# Cycle-time and race constraints of pulsed latches

## Statement and conventions

A pulsed latch is transparent while its clock pulse is high and holds its datum otherwise. Let the pulse open at time $O$ and close at $C=O+w$, with the same width $w$ at every latch. The latch is described by five times.

- $t_{cq}$ is the longest delay from the opening edge to a valid output, for a datum that was already waiting at the input.
- $t_{dq}$ is the longest delay from input to output, for a datum that arrives during transparency.
- $t_{ccq}$ is the contamination delay: after an opening edge at $O$, the output keeps its old value at least until $O+t_{ccq}$.
- $t_{setup}$ and $t_{hold}$ refer to the closing edge. The input must be valid from $C-t_{setup}$ until $C+t_{hold}$.

A datum that becomes valid at the input at time $A\le C-t_{setup}$ is therefore valid at the output at

$$D=\max(O+t_{cq},\;A+t_{dq}). \tag{1}$$

All latches receive one pulse per period $T$. Pulse number $n$ opens at $nT+s$ at a given latch, where the offset $s$ lies in the window $0\le s\le t_s$. The skew $t_s$ is thus the largest difference between two offsets. The circuit has to work for every choice of offsets in this window. Between consecutive latches lies combinational logic with longest delay $t_{logic}$, equal for all stages, and shortest delay $t_{short}$. A datum launched by pulse $n$ is to be captured by pulse $n+1$ of the next latch.

The result consists of two conditions. The cycle-time constraint is

$$T\ge\max\left(t_{dq}+t_{logic},\;\;t_{cq}+t_{logic}+t_{setup}+t_s-w\right), \tag{2}$$

and the race constraint is

$$t_{short}\ge t_{hold}+w+t_s-t_{ccq}. \tag{3}$$

Condition (2) is necessary and sufficient for timely capture in pipelines of unrestricted depth and in closed rings. Condition (3) is necessary and sufficient for the absence of races between consecutive latches.

## First derivation: an arrival bound carried from latch to latch

### Cycle time

Follow one datum through latches $0,1,2,\dots$ and let it meet pulse $n$ at latch $n$. The opening edge there is at $O_n=nT+s_n$. The datum arrives at $A_n$, and (1) gives the recursion

$$A_{n+1}=\max(nT+s_n+t_{cq},\;A_n+t_{dq})+t_{logic}. \tag{4}$$

Timely capture means $A_n\le nT+s_n+w-t_{setup}$. The earliest closing edge permitted by the window has $s_n=0$, so the bound

$$A_n\le nT+w-t_{setup} \tag{5}$$

guarantees capture for every offset.

**Sufficiency.** Suppose that (5) holds at latch $n$. The latest opening edge has $s_n=t_s$. Inserting both bounds in (4) gives

$$A_{n+1}\le nT+t_{logic}+\max(t_s+t_{cq},\;w-t_{setup}+t_{dq}). \tag{6}$$

The bound (5) then holds at latch $n+1$ if the right side of (6) does not exceed $(n+1)T+w-t_{setup}$. Subtracting $nT+w-t_{setup}$ from both sides turns this into

$$T\ge t_{logic}+\max(t_{cq}+t_s+t_{setup}-w,\;t_{dq}),$$

which is (2). If the datum enters the pipeline with $A_0\le w-t_{setup}$, induction carries (5) to every latch.

**Necessity.** The maximum in (4) is at least as large as each of its entries. At latch 0 keep the first entry, and at each later latch the second. After $n\ge1$ stages this yields

$$A_n\ge s_0+t_{cq}+t_{logic}+(n-1)(t_{dq}+t_{logic}). \tag{7}$$

Choose the permitted offsets $s_0=t_s$ and $s_n=0$. Capture at latch $n$ requires $A_n\le nT+w-t_{setup}$, hence

$$nT\ge t_s+t_{cq}+t_{logic}+(n-1)(t_{dq}+t_{logic})+t_{setup}-w.$$

Define the width

$$w^*=t_{cq}+t_{setup}+t_s-t_{dq}. \tag{8}$$

Division by $n$ gives

$$T\ge t_{dq}+t_{logic}+\frac{w^*-w}{n}. \tag{9}$$

For $n=1$ this is the second entry of (2). For $n\to\infty$ it becomes the first entry. The right side of (9) is monotonic in $n$, so its supremum over all $n\ge1$ is the larger of these two values. A pipeline of unrestricted depth therefore requires (2).

### Race

Consider pulse $n$ at two consecutive latches, with offset $s$ at the launching latch and $s'$ at the receiving latch. The receiving latch is capturing the previous datum with this pulse. Its input must keep that datum until

$$nT+s'+w+t_{hold}.$$

The new datum starts to change the output of the launching latch no earlier than $nT+s+t_{ccq}$. This holds also for a datum that arrives during transparency, because the old output persists until that time in every case. The change reaches the receiving input no earlier than

$$nT+s+t_{ccq}+t_{short}.$$

The hold margin is the difference of the two times,

$$M=t_{ccq}+t_{short}-w-t_{hold}+(s-s'). \tag{10}$$

Over the offset window, $s-s'$ has the minimum $-t_s$, reached at $s=0$ and $s'=t_s$. Requiring $M\ge0$ there gives (3), which proves sufficiency. For necessity, let the new datum wait at the launching latch before the opening edge, let the output change after exactly $t_{ccq}$, and let the change take the shortest path. With the same two offsets the change then arrives at the time used in (10), and a violation of (3) is a violation of the hold time.

## Second derivation: cycles in a graph of difference constraints

### Cycle time

Now close the pipeline into a ring of $N\ge2$ latches, with indices counted modulo $N$, and seek a periodic operation. Each latch $j$ has a fixed offset $s_j$. Its output becomes valid at $kT+d_j$ in pulse $k$. The numbers $d_j$ describe a working schedule if

$$d_j=\max(s_j+t_{cq},\;d_{j-1}+t_{logic}+t_{dq}-T), \tag{11}$$

$$d_j+t_{logic}-T\le s_{j+1}+w-t_{setup}. \tag{12}$$

The subtraction of $T$ expresses that the datum meets the next latch one pulse later.

Equation (11) may be replaced by the two inequalities

$$d_j\ge s_j+t_{cq},\qquad d_j\ge d_{j-1}+t_{logic}+t_{dq}-T. \tag{13}$$

Every solution of (11) and (12) satisfies (12) and (13). Conversely, suppose that (12) and (13) have a solution. The solution set is closed and each $d_j$ is bounded below, so there is a solution with the smallest sum $\sum_j d_j$. If some $d_j$ in it exceeded the maximum in (11), it could be lowered slightly. This would preserve (12) and all the inequalities (13), since lowering $d_j$ also lowers the bound on $d_{j+1}$. The sum would fall, which is a contradiction. The solution with the smallest sum therefore satisfies (11).

Introduce a reference time $x_0$, set to zero after solving, and write the constraints as differences:

$$\begin{aligned}
d_j-x_0&\ge s_j+t_{cq},\\
d_{j+1}-d_j&\ge p,\qquad p=t_{dq}+t_{logic}-T,\\
x_0-d_j&\ge t_{logic}+t_{setup}-T-w-s_{j+1}.
\end{aligned} \tag{14}$$

Each inequality $x_v-x_u\ge g$ is a directed edge from $u$ to $v$ with weight $g$. By the theorem on difference constraints, a finite system of this kind has a solution if and only if no directed cycle has positive total weight. It suffices to examine simple cycles, because every closed walk decomposes into them.

There are two kinds. The first runs once around the ring and has weight $Np$. It demands $p\le0$, that is

$$T\ge t_{dq}+t_{logic}. \tag{15}$$

The second kind starts at the reference, enters the ring at latch $i$, follows $m$ ring edges with $0\le m\le N-1$, and returns to the reference from latch $i+m$. Its weight is

$$G=s_i+t_{cq}+mp+t_{logic}+t_{setup}-T-w-s_{i+m+1}.$$

With the abbreviation

$$q=t_{cq}+t_{logic}+t_{setup}+t_s-w-T,$$

this becomes

$$G=mp+q-\left[t_s-(s_i-s_{i+m+1})\right]. \tag{16}$$

The bracket is non-negative for all permitted offsets. If $p\le0$ and $q\le0$, no cycle is positive and a working schedule exists. This proves sufficiency.

For necessity take $m=0$ and two neighbouring latches with $s_i=t_s$ and $s_{i+1}=0$. The bracket vanishes, $G=q$, and the absence of a positive cycle demands $q\le0$. Together with (15) this is (2). The first entry of (2) thus belongs to the cycle that never touches a clock edge, which is why it contains neither skew nor pulse width. The second belongs to a path from an opening edge to a closing edge.

### Race

For the race, treat the clock offsets as unknowns and ask whether they can be chosen so that the hold time is violated. Measure all times from the nominal opening of the common pulse. Let $s_i$ and $s_j$ be the offsets of the launching and the receiving latch, $x$ the time at which the launching output changes and $y$ the time at which the receiving input changes. A violation is a solution of

$$\begin{aligned}
x-s_i&\ge t_{ccq}, & y-x&\ge t_{short},\\
s_i-s_j&\ge -t_s, & s_j-y&>-(w+t_{hold}).
\end{aligned} \tag{17}$$

The four inequalities form a closed cycle $s_j\to s_i\to x\to y\to s_j$. Adding them cancels every unknown and leaves

$$0>t_{ccq}+t_{short}-t_s-w-t_{hold}. \tag{18}$$

A violation thus implies (18). Conversely, if (18) holds, the values $s_i=0$, $s_j=t_s$, $x=t_{ccq}$ and $y=t_{ccq}+t_{short}$ satisfy all of (17) and lie in the offset window. Violations are therefore impossible exactly when (18) is false, which is condition (3). The period does not occur in the cycle, because both edges belong to the same pulse number.

## What each derivation assumes

Both derivations use the following premises.

- The latch delays are fixed numbers, independent of the arrival time as long as the setup condition is met.
- All pulses have the same width, and all offsets lie in a window of length $t_s$.
- Every combination of offsets in the window must be tolerated.
- All stages have the same longest delay $t_{logic}$.
- For the necessity of (3), a datum can wait at a latch before the opening edge, and the contamination delay and the shortest path delay can both be attained.

The first derivation assumes in addition an open chain and a datum that enters it in time, $A_0\le w-t_{setup}$. It does not assume periodic arrivals. The offset of a latch may change from pulse to pulse, since each step uses the bounds of the window and no relation between successive pulses. Its necessity argument needs chains of every length: for a fixed depth, the requirements obtained from (7) are those of (9) up to that depth.

The second derivation assumes a finite ring, offsets that are constant in time for the cycle-time part, and operation with period $T$. It uses the theorem on difference constraints. It needs no entry time, because the schedule is itself a solution of the system. A ring of any size $N\ge2$ suffices for necessity, since the cycle around the ring replaces the limit of long chains.

## A pipeline with short pulses

Consider a model processor pipeline clocked at 3 GHz, with pulses of 50 ps. The period is 333 ps. The following latch and clock parameters are assumed, so the numbers below belong to the model.

| Assumed parameter | Value in ps |
|---|---|
| $t_{dq}$ | 30 |
| $t_{cq}$ | 35 |
| $t_{ccq}$ | 25 |
| $t_{setup}$ | 15 |
| $t_{hold}$ | 10 |
| $t_s$ | 20 |

Solving (2) for the logic delay gives

$$t_{logic}\le T-\max(t_{dq},\;t_{cq}+t_{setup}+t_s-w).$$

The two entries of the maximum are 30 ps and 20 ps. The first is the larger one, and the logic may take up to 303 ps. From (3), every path must take at least 55 ps. A direct connection between two latches with an assumed delay of 15 ps needs an additional delay of 40 ps.

The two entries are equal at $w=w^*$, defined in (8), which is 40 ps here. Below this width, each increase of $w$ lowers the minimum period by the same amount. Above it, the minimum period no longer depends on $w$, while the shortest permitted path continues to grow with $w$. Two further widths show both regimes at the same clock frequency.

| Pulse width in ps | Longest logic delay in ps | Shortest permitted path in ps |
|---|---|---|
| 30 | 293 | 35 |
| 50 | 303 | 55 |
| 70 | 303 | 75 |

At $w=w^*$ the race constraint becomes

$$t_{short}\ge t_{hold}+t_{setup}+(t_{cq}-t_{ccq})+2t_s-t_{dq},$$

or 45 ps in the model. The skew enters twice: once because the pulse must be wide enough to hide it from the cycle time, and once through the race itself.

The plot below shows the smallest permitted $T-t_{logic}$ and the shortest permitted path against the pulse width, with the latch parameters and the skew held at their model values. Up to $w^*$, a wider pulse lowers the first by as much as it raises the second. Beyond $w^*$, the first stays at $t_{dq}=$ 30 ps and only the required path delay continues to grow.

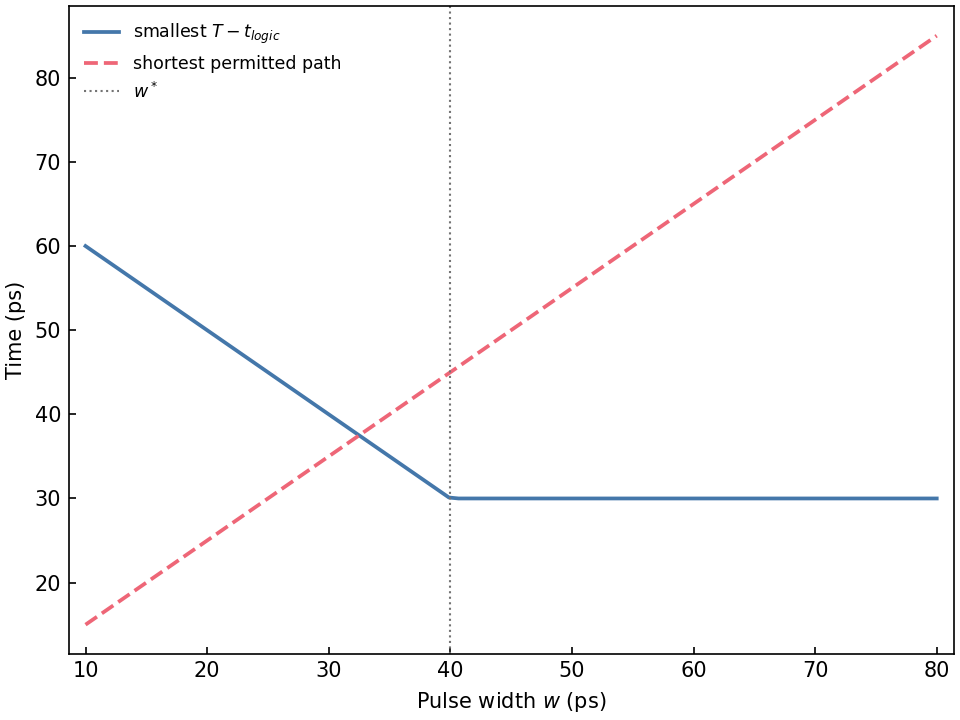

The width in excess of $w^*$ allows unequal stages. Take a ring of two latches with longest logic delays $t_{logic}+b$ and $t_{logic}-b$, where $0\le b\le t_{logic}$, and run it at $T=t_{dq}+t_{logic}$. The cycle around the ring has weight zero for every $b$. The cycle from an opening edge through the longer stage to the next closing edge has, for the worst offsets, the weight

$$t_{cq}+t_{logic}+b+t_{setup}+t_s-w-T=b-(w-w^*).$$

The corresponding cycle through the shorter stage has the weight $-b-(w-w^*)$. A cycle through both stages returns to the latch where it started, so the offsets cancel and its weight is $w^*-t_s-w$. For $w\ge w^*$, none of these weights is positive if and only if

$$b\le w-w^*.$$

In the model with pulses of 50 ps, one stage may therefore exceed the mean logic delay by 10 ps, provided that the other stage is shorter by the same amount.